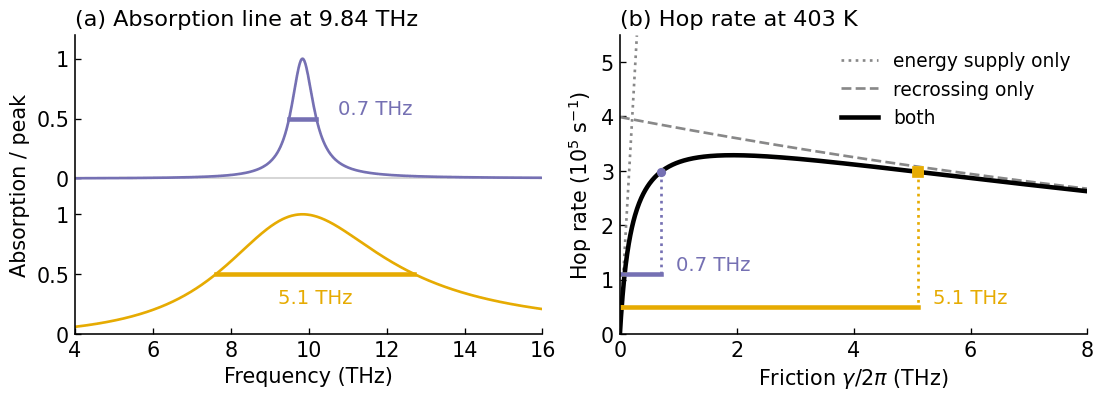

**Linewidth and hop rate.** An atom vibrating in a crystal exchanges energy with its surroundings. If this exchange acts as a friction with damping rate $\gamma$, it shapes two observables: the width of the atom's absorption line and the rate at which it hops to a neighbouring site. The figure shows a model atom with vibrations and a barrier close to those of interstitial lithium in silicon; the two frictions are chosen for illustration.

For a damped harmonic oscillator with resonance frequency $\nu_0$, absorption falls to half its peak where $|\nu_0^2-\nu^2|=(\gamma/2\pi)\,\nu$. The two positive solutions differ by exactly $\gamma/2\pi$, even when the line is broad and lopsided. The width in terahertz read from each half-height bar in (a) is therefore the friction to look up in (b). There the same width is drawn from zero, on a scale that gives each terahertz more room, and the bar's right end selects a hop rate.

The circle and the square stand at the same height, so the hop rate alone cannot tell these two frictions apart. The linewidth can.

The grey curves show what limits each hop rate. Weak friction supplies the energy for crossing the barrier too slowly; strong friction turns atoms back at the top. The black curve joins the limits by adding their reciprocals, $1/k=1/k_{\text{supply}}+1/k_{\text{recross}}$. Above the circle, the dashed curve reads about $3.85\times10^5\ \text{s}^{-1}$. The drop from there to the black curve, roughly a fifth, is the cost of slow energy supply. At the square the two curves nearly touch: recrossing sets the rate. A small increase in friction thus speeds up hopping at the circle and slows it at the square.

The transfer from (a) to (b) requires that friction alone broadens the line and that it is equally strong in the well and at the barrier top. If differing local environments also spread the resonance frequencies, the measured width overestimates $\gamma/2\pi$.

Timing: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
